Dear colleague,

You ask how the detachment energy of H⁻ responds when the plasma around it changes. I shall predict sign and size for several changes, first by reasoning from two Gaussian integrals and then by diagonalising a Hamiltonian built from them.

**Premises**

Let the plasma consist of electrons and protons, each of density $n$ = 10¹⁵ cm⁻³, at a common temperature $\Theta$ = 10000 K. I take both species to screen statically and linearly, so that the inverse Debye length is, in SI units,

$$\zeta=\sqrt{\frac{2ne^2}{\varepsilon_0k_B\Theta}}.$$

This reference plasma has $1/\zeta$ = 154 nm. From here on the formulas are in atomic units (bohr and hartree), in which $\zeta$ = 3.43 × 10⁻⁴.

For two nonrelativistic electrons and a fixed nucleus of charge $Z$, with every interaction screened,

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-Z\frac{e^{-\zeta r_i}}{r_i}\right)+\frac{e^{-\zeta r_{12}}}{r_{12}}.$$

Call its lowest eigenvalue $E_2$, and that of the corresponding one-electron system $E_1$. An electron at rest far away has zero energy, so the detachment energy is $D=E_1-E_2$. We want the shift from vacuum, $\Delta D=D(\zeta)-D(0)$. A negative shift means weaker binding.

**The two integrals**

Put the electrons in normalised clouds proportional to $e^{-p|\mathbf r_1-\mathbf P|^2}$ and $e^{-q|\mathbf r_2-\mathbf Q|^2}$. Their convolution is a Gaussian, so a function $f$ of their distance has the average

$$\langle f\rangle=\left(\frac{\rho}{\pi}\right)^{3/2}G_0,\qquad G_0=\int f(r)\,e^{-\rho|\mathbf r-\mathbf R|^2}\,d^3r,\tag{1}$$

with $\rho=pq/(p+q)$ and $\mathbf R=\mathbf P-\mathbf Q$. A point charge is the limit $q\to\infty$, in which $\rho=p$.

For the Yukawa potential, insert

$$\frac{e^{-\zeta r}}{r}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2r^2-\zeta^2/(4u^2)}\,du.$$

The integral over $\mathbf r$ gives $[\pi/(\rho+u^2)]^{3/2}\exp[-\rho u^2R^2/(\rho+u^2)]$. The substitution $t^2=u^2/(\rho+u^2)$, with $T=\rho R^2$ and $U=\zeta^2/(4\rho)$, then yields

$$G_0^{\rm Y}=\frac{2\pi}{\rho}\,g_0(T,U),\qquad g_m(T,U)=\int_0^1t^{2m}e^{-Tt^2+U(1-t^{-2})}\,dt.\tag{2}$$

The $g_m$ are Ten-no's functions. The Slater geminal $e^{-\zeta r}$ is minus the $\zeta$ derivative of the Yukawa potential. Since $\partial g_0/\partial U=g_0-g_{-1}$ and $\partial U/\partial\zeta=\zeta/(2\rho)$, its integral is

$$G_0^{\rm S}=\frac{\pi\zeta}{\rho^2}\,(g_{-1}-g_0).\tag{3}$$

To obtain closed forms, use

$$\frac{d}{dt}\left[e^{\pm2\sqrt{UT}}\operatorname{erfc}\left(\frac{\sqrt U}{t}\pm\sqrt T\,t\right)\right]=\frac{2}{\sqrt\pi}\left(\frac{\sqrt U}{t^2}\mp\sqrt T\right)e^{-Tt^2-U/t^2}.$$

For $U>0$ the square bracket vanishes as $t\to0$. At $t=1$ it equals $A_\pm=e^{\pm\zeta R}\operatorname{erfc}(\sqrt U\pm\sqrt T)$, because $2\sqrt{UT}=\zeta R$. The difference and the sum of the two integrated equations give

$$G_0^{\rm Y}=\left(\frac{\pi}{\rho}\right)^{3/2}e^U\,\frac{A_--A_+}{2R},\qquad g_{-1}=\frac{\sqrt\pi\,e^U}{4\sqrt U}\,(A_-+A_+).\tag{4}$$

For concentric clouds $T=0$, and one integration by parts in (2) supplies $g_0$:

$$g_{-1}(0,U)=\frac{\sqrt\pi\,e^U}{2\sqrt U}\operatorname{erfc}\sqrt U,\qquad g_0(0,U)=1-2U\,g_{-1}(0,U).\tag{5}$$

**Predictions by reasoning**

The Yukawa integral gives the energy, and the Slater-geminal integral gives its response. By the Hellmann–Feynman theorem,

$$\frac{dD}{d\zeta}=Z\langle e^{-\zeta r}\rangle_1-Z\langle e^{-\zeta r_1}+e^{-\zeta r_2}\rangle_2+\langle e^{-\zeta r_{12}}\rangle_2,\tag{6}$$

where the subscripts on the averages denote the one- and two-electron ground states. At $\zeta=0$ the slope is $Z-2Z+1=1-Z$. In the expansion $e^{-\zeta r}/r=1/r-\zeta+\zeta^2r/2-\dots$ the linear term is a constant, so the states do not change at first order. We may therefore expand (6) with the unscreened states and integrate:

$$\Delta D=-(Z-1)\zeta-\kappa\zeta^2+O(\zeta^3),\qquad 2\kappa=Z\langle r\rangle_1-Z\langle r_1+r_2\rangle_2+\langle r_{12}\rangle_2.\tag{7}$$

For H⁻ the linear term vanishes, and the sign rests on $\kappa$. To estimate it, freeze the inner electron as a Gaussian cloud around the proton and place the outer electron at a distance $R$. At large $R$, $A_-\to2e^{-\zeta R}$ while $A_+$ falls off as a Gaussian. By (1) and (4), the outer electron then has the potential energy

$$W\simeq(e^U-1)\,\frac{e^{-\zeta R}}{R}.$$

The screened cloud acts as a point charge enlarged by $e^U$, and so outweighs the proton. The neutral atom acquires a repulsive tail that it lacks in vacuum, and I predict weaker binding.

For the size, match the cloud's mean square radius $3/(2\rho)$ to the hydrogen 1s value of 3. This gives $\rho=1/2$ and $U=\zeta^2/2$. To leading order in $\zeta$, $W=\zeta^2/(2R)$, so $\kappa\approx1/(2R)$. An assumed distance $R$ = 4 bohr gives $\kappa\approx$ 0.125, and the reference plasma should shift $D$ by about −4.00 × 10⁻⁴ meV.

Now change one condition at a time.

1. **Raise the density tenfold.** Since $\zeta^2\propto n/\Theta$, the downward shift grows tenfold.
2. **Double the temperature.** This halves $\zeta^2$, so $D$ rises and recovers half of what it had lost.
3. **Leave the repulsion unscreened.** The last term of (6) drops out and the cancellation is lost. The initial slope is $-1$, so $\Delta D\approx-\zeta$.
4. **Leave the attraction unscreened.** The last term of (6) is the one that survives. The sign reverses, and $\Delta D\approx+\zeta$.
5. **Replace H⁻ by Li⁺.** The departing electron now leaves a charge of 2 behind, and (7) gives $\Delta D\approx-2\zeta$.

**Predictions by calculation**

I use an assumed basis of six normalised s Gaussians on the nucleus, with exponents $\alpha_k=Z^2\alpha_0b^k$ for $k=0,\dots,5$, where the scale $\alpha_0$ is 0.01 bohr⁻² and $b$ = 4. The two-electron space consists of their 36 products. It contains radial but no angular correlation, and all the calculated numbers below belong to this model.

The overlap and kinetic matrices are

$$S_{kl}=\left(\frac{2\sqrt{\alpha_k\alpha_l}}{\alpha_k+\alpha_l}\right)^{3/2},\qquad K_{kl}=\frac{3\alpha_k\alpha_l}{\alpha_k+\alpha_l}\,S_{kl}.$$

A one-electron potential element is $S_{kl}\langle f\rangle$, with $\rho=\alpha_k+\alpha_l$. A two-electron element is $S_{kl}S_{k'l'}\langle f\rangle$, with $p=\alpha_k+\alpha_l$ and $q=\alpha_{k'}+\alpha_{l'}$. All clouds are concentric, so (1), (2), (3) and (5) supply the screened averages; the unscreened ones are $\langle1/r\rangle=2\sqrt{\rho/\pi}$ and $\langle r\rangle=2/\sqrt{\pi\rho}$. The lowest roots of the two generalised eigenvalue problems are $E_1$ and $E_2$. The basis does not depend on $\zeta$, so (6) and (7) hold within it.

In vacuum the model gives $E_1$ = -0.49908 hartree and $E_2$ = -0.51352 hartree. The ion is a bound singlet with $D$ = 0.393 eV. Equation (7) gives $\kappa$ = 0.148, which is positive and within a factor 3/2 of the estimate. Diagonalising afresh for each case gives the last column below. Each shift is measured from the vacuum value for the same ion.

| Case | Reasoned $\Delta D$ (meV) | Calculated $\Delta D$ (meV) |
|---|---|---|
| H⁻, reference plasma | −4.00 × 10⁻⁴ | −4.73 × 10⁻⁴ |
| 1. Density tenfold | −0.00400 | −0.00472 |
| 2. Temperature doubled | −2.00 × 10⁻⁴ | −2.36 × 10⁻⁴ |
| 3. Repulsion unscreened | −9.332 | −9.324 |
| 4. Attraction unscreened | 9.332 | 9.324 |
| 5. Li⁺ in place of H⁻ | −18.66 | −18.66 |

Every sign is as predicted, and the three linear predictions hold to within 1%. The density and temperature changes multiply the reference shift by 9.97 and 0.500, against the predicted 10 and 1/2.

The line for fully screened H⁻ lies far below the other two and rises twice as steeply, because its term linear in $\zeta$ cancels. The figure shows the leading-order loss of binding $-\Delta D$ against density on logarithmic axes, at $\Theta$ = 10000 K: $\kappa\zeta^2$ with $\kappa$ = 0.148 for H⁻, $\zeta$ for H⁻ with the repulsion unscreened, and $2\zeta$ for Li⁺. The points, which fall on these lines, come from diagonalisation for the reference plasma and for cases 1, 3 and 5.

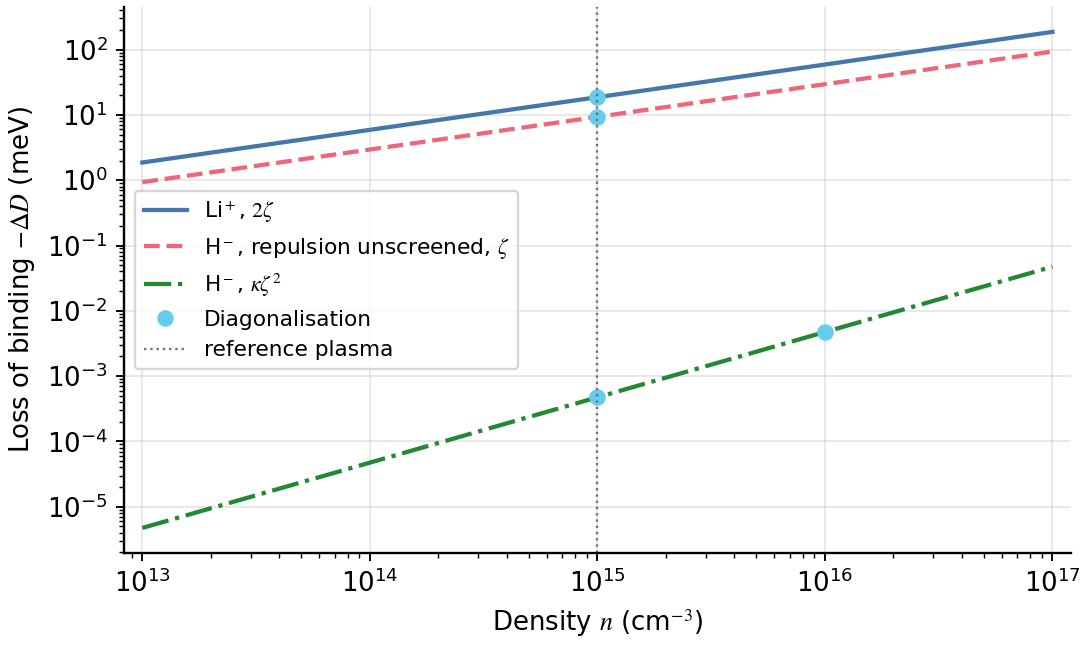

For a small change of the plasma, the Slater-geminal integrals give the response directly. At the reference point (6) yields $dD/d\zeta$ = −1.01 × 10⁻⁴ in atomic units, and therefore

$$\frac{\partial\ln|\Delta D|}{\partial\ln n}=-\frac{\partial\ln|\Delta D|}{\partial\ln\Theta}=\frac{\zeta}{2\,\Delta D}\,\frac{dD}{d\zeta},$$

which comes to 0.999, against 1 for a purely quadratic law.

The reference plasma raises $E_1$ by 9.32930 meV and $E_2$ by 9.32977 meV, and the detachment threshold registers the difference. In this model the ionisation energy of the neutral atom thus falls 2.0 × 10⁴ times as far as the detachment energy of the ion. Since $H$ contains the plasma through $\zeta$ alone, both shifts are functions of the ratio $n/\Theta$, and they do not separate density from temperature.

With best wishes